# Office hours: elastic constants from rigid layers

**Lecturer.** Take flat layers stacked along $z$ at spacing $d$, each of mass $\mu$ per area. The model has four premises:

- Each layer is rigid and moves as a whole.
- The stack is free of stress, and displacements are small enough for a quadratic energy.
- Adjacent layers interact, and more distant ones do not.
- All interfaces are equivalent and have a threefold axis along $z$.

If two adjacent layers shift relative to each other by $(s_x,s_y,s_z)$, the energy per area rises by
$$W=\tfrac12\kappa_x(s_x^2+s_y^2)+\tfrac12\kappa_zs_z^2 .$$
The threefold axis removes any mixed term and makes the two in-plane stiffnesses equal. $\kappa_x$ and $\kappa_z$ are force constants per area, in $\mathrm{N/m^3}$.

## Problem 1: From stiffness to elastic constant

*Find $C_{44}$ and $C_{33}$ from $\kappa_x$, $\kappa_z$ and $d$.*

**Lecturer.** Let $e$ stand for the engineering shear strain $\partial u_x/\partial z$ or for the normal strain $\partial u_z/\partial z$. Neighbouring layers then shift by $s=de$. Each interface owns a volume $d$ per unit area, so the energy density is
$$w=\frac{1}{d}\,\frac{\kappa(de)^2}{2}=\frac12(\kappa d)\,e^2 .$$
Elasticity writes the same energy as $\tfrac12Ce^2$. Hence
$$C_{44}=\kappa_xd,\qquad C_{33}=\kappa_zd .$$
The shear lies in the $xz$ plane, where hexagonal symmetry gives $C_{55}=C_{44}$.

**Student.** Suppose the crystal cell holds two layers. The strain fixes the shift across the whole cell, $2de$. Why should it divide equally between the two interfaces?

**Lecturer.** Let one interface take $s$ and the other $2de-s$. The cell energy per area is $\tfrac12\kappa[s^2+(2de-s)^2]$, with derivative $2\kappa(s-de)$. It vanishes at $s=de$, and the second derivative $2\kappa$ is positive for a stable interface. Equal stiffnesses therefore give equal shifts.

## Problem 2: Waves along the stack

*Derive the dispersion relation and recover $C=\kappa d$ from long waves.*

**Lecturer.** Let $u_n$ be the displacement of layer $n$ along one axis, and $\kappa$ the matching stiffness. Newton's law per area reads
$$\mu\ddot u_n=\kappa(u_{n+1}+u_{n-1}-2u_n).$$
Inserting $u_n=Ae^{i(qnd-\omega t)}$ gives
$$\omega^2=\frac{2\kappa}{\mu}(1-\cos qd)=\frac{4\kappa}{\mu}\sin^2\frac{qd}{2}.$$
For $qd\to0$ this becomes $\omega^2=(\kappa d^2/\mu)\,q^2$.

An elastic continuum of density $\rho=\mu/d$ obeys $\rho\omega^2=Cq^2$. Comparing the two,
$$C=\frac{\mu}{d}\,\frac{\kappa d^2}{\mu}=\kappa d .$$

**Student.** So statics and dynamics agree. But a long wave has a low frequency. Can I get $C$ from a mode whose frequency stays finite at zero wavevector?

**Lecturer.** Yes, if the cell holds two layers.

## Problem 3: The bulk rigid-layer mode

*A bulk crystal has two layers per cell, so the cell height is twice the spacing $d$. Find the frequency at which they move against each other, and express $C$ through it.*

**Lecturer.** At zero wavevector all first layers share a displacement $u_1$ and all second layers share $u_2$. Every first layer has a second layer above it and another below it:
$$\mu\ddot u_1=-2\kappa(u_1-u_2),\qquad \mu\ddot u_2=-2\kappa(u_2-u_1).$$
Subtracting, $r=u_1-u_2$ obeys $\mu\ddot r=-4\kappa r$. Thus
$$\omega_b^2=\frac{4\kappa}{\mu}.$$

**Student.** Two equal masses on one spring give $2\kappa/\mu$. Why is yours twice that?

**Lecturer.** Your pair is an isolated bilayer with one interface. In the bulk each layer is held from both sides, which doubles the restoring force. The dispersion relation agrees: opposite motion of neighbours means $qd=\pi$, where $\sin^2(qd/2)=1$.

Now put $\kappa=\mu\omega_b^2/4$ and $\mu=\rho d$ into $C=\kappa d$:
$$C=\frac{\rho d^2\omega_b^2}{4}.$$
The shear mode gives $C_{44}$, and the breathing mode, with motion along $z$, gives $C_{33}$.

**Student.** And if I insert the cell height for $d$?

**Lecturer.** Then $C$ comes out four times too large, because the cell height is twice the spacing.

## Problem 4: What the neighbour premise does

*Add a stiffness $\kappa'$ per area between second-neighbour layers. Does the formula of Problem 3 still return the elastic constant?*

**Student.** I expect trouble, since one frequency cannot fix two stiffnesses.

**Lecturer.** Let us see which combination it fixes. Second neighbours are two spacings apart, so
$$\omega^2=\frac4\mu\left[\kappa\sin^2\frac{qd}{2}+\kappa'\sin^2qd\right].$$
Long waves give $\omega^2=(\kappa+4\kappa')d^2q^2/\mu$, hence
$$C=(\kappa+4\kappa')d .$$
At $qd=\pi$ the second term vanishes and $\omega_b^2=4\kappa/\mu$ remains. The formula then returns $\kappa d$ and misses $4\kappa'd$. Second neighbours move together in this mode, so it does not stretch their bond. The step from $\omega_b$ to $C$ therefore uses the premise $\kappa'=0$, which we now restore.

## Problem 5: A free stack of $N$ layers

*Find all frequencies of $N\ge2$ layers with free outer faces, for one direction of motion.*

**Lecturer.** An end layer has one neighbour. Its equation takes the bulk form if we add fictitious layers with $u_0=u_1$ and $u_{N+1}=u_N$, since these exert no force. Try
$$u_n=A\cos\left[\theta\left(n-\tfrac12\right)\right]\cos\omega t .$$
The bulk equation gives $\omega^2=(2\kappa/\mu)(1-\cos\theta)$. The condition $u_0=u_1$ holds because the cosine is even. The condition at the other end requires
$$\sin(N\theta)\,\sin(\theta/2)=0,$$
so $\theta=j\pi/N$, and
$$\omega_j^2=\frac{2\kappa}{\mu}\left(1-\cos\frac{j\pi}{N}\right),\qquad j=0,1,\dots,N-1 .$$

**Student.** How do you know none is missing?

**Lecturer.** $N$ coordinates have $N$ modes. The cosine falls steadily between $0$ and $\pi$, so these $N$ frequencies are distinct and the list is complete. The mode $j=0$ is a shift of the whole stack. For $N=2$, $j=1$ we recover your $2\kappa/\mu$.

**Student.** Why not treat the film as an elastic plate of thickness $Nd$?

**Lecturer.** Compare them. Standing waves in a free plate have $q_j=j\pi/(Nd)$. With $\sqrt{C/\rho}=d\omega_b/2$ and $\theta_j=j\pi/N$, the two results are
$$\omega_j^{\text{plate}}=\omega_b\,\frac{\theta_j}{2},\qquad \omega_j=\omega_b\sin\frac{\theta_j}{2}.$$
Since $\sin x<x$ for $x>0$, the plate frequency is too high for every $j\ge1$ of the chain.

$\theta/\pi$ runs along the horizontal axis of the plot, which shows both frequencies in units of a fixed $\omega_b$; the modes of an $N$-layer stack sit at $\theta/\pi=j/N$. The curves leave the origin together and separate steadily. Towards $\theta=\pi$ the chain levels off at $\omega_b$, while the plate climbs to 1.57 $\omega_b$.

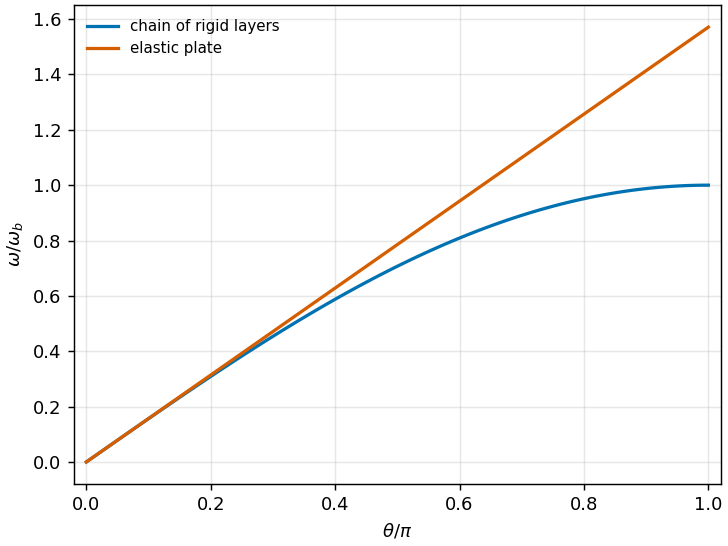

## Problem 6: Hexagonal BN

*Apply the model to hexagonal BN. Find both stiffnesses, both elastic constants and the rigid-layer modes of a free four-layer film.*

**Lecturer.** Our model crystal has honeycomb layers with boron above nitrogen and nitrogen above boron. Each layer is then a mirror plane, which makes the interfaces above and below it equivalent. A threefold axis runs through each column of atoms.

We assume an in-plane lattice constant $a$ of 0.25 nm and a spacing $d$ of 0.33 nm. We also assume bulk wavenumbers $\tilde\nu_x$ of 50 $\mathrm{cm^{-1}}$ for shear and $\tilde\nu_z$ of 120 $\mathrm{cm^{-1}}$ for breathing, with $\omega=2\pi c\tilde\nu$ and $c$ the speed of light. The atomic masses are 10.81 amu for B and 14.007 amu for N.

One B and one N occupy a cell of area $\sqrt3a^2/2$, so
$$\mu=\frac{2(m_\mathrm B+m_\mathrm N)}{\sqrt3\,a^2}.$$
This gives $\mu$ = 7.61 × 10⁻⁷ $\mathrm{kg/m^2}$ and $\rho=\mu/d$ = 2310 $\mathrm{kg/m^3}$. From $\kappa=\mu\omega_b^2/4$ and $C=\kappa d$:

| Motion | $\kappa$ ($\mathrm{N/m^3}$) | Elastic constant (GPa) |
|---|---|---|
| Shear | 1.69 × 10¹⁹ | $C_{44}$ = 5.57 |
| Breathing | 9.73 × 10¹⁹ | $C_{33}$ = 32.1 |

**Student.** How much of the contrast between the two constants comes from your assumed lattice?

**Lecturer.** None. Density and spacing cancel in the ratio:
$$\frac{C_{33}}{C_{44}}=\left(\frac{\tilde\nu_z}{\tilde\nu_x}\right)^2 .$$
It equals 5.76 here and rests on the two assumed wavenumbers.

For the film we keep the same $\kappa_x$, $\kappa_z$ and $\mu$. Then $\tilde\nu_j=\tilde\nu_b\sin(j\pi/8)$, where $\tilde\nu_b$ is the bulk wavenumber for the same direction of motion:

| $j$ | Shear ($\mathrm{cm^{-1}}$) | Breathing ($\mathrm{cm^{-1}}$) |
|---|---|---|
| 1 | 19.1 | 45.9 |
| 2 | 35.4 | 84.9 |
| 3 | 46.2 | 111 |

Each shear entry stands for two modes, one along $x$ and one along $y$.

**Student.** The top shear mode is near the bulk one. May I put it straight into $C=\rho d^2\omega_b^2/4$?

**Lecturer.** You would find 4.76 GPa, which is the fraction $\sin^2(3\pi/8)$ = 0.854 of the model's $C_{44}$. Divide by that factor first:
$$C_{44}=\frac{\rho d^2\omega_3^2}{4\sin^2(3\pi/8)} .$$
This returns 5.57 GPa, the bulk value of the model.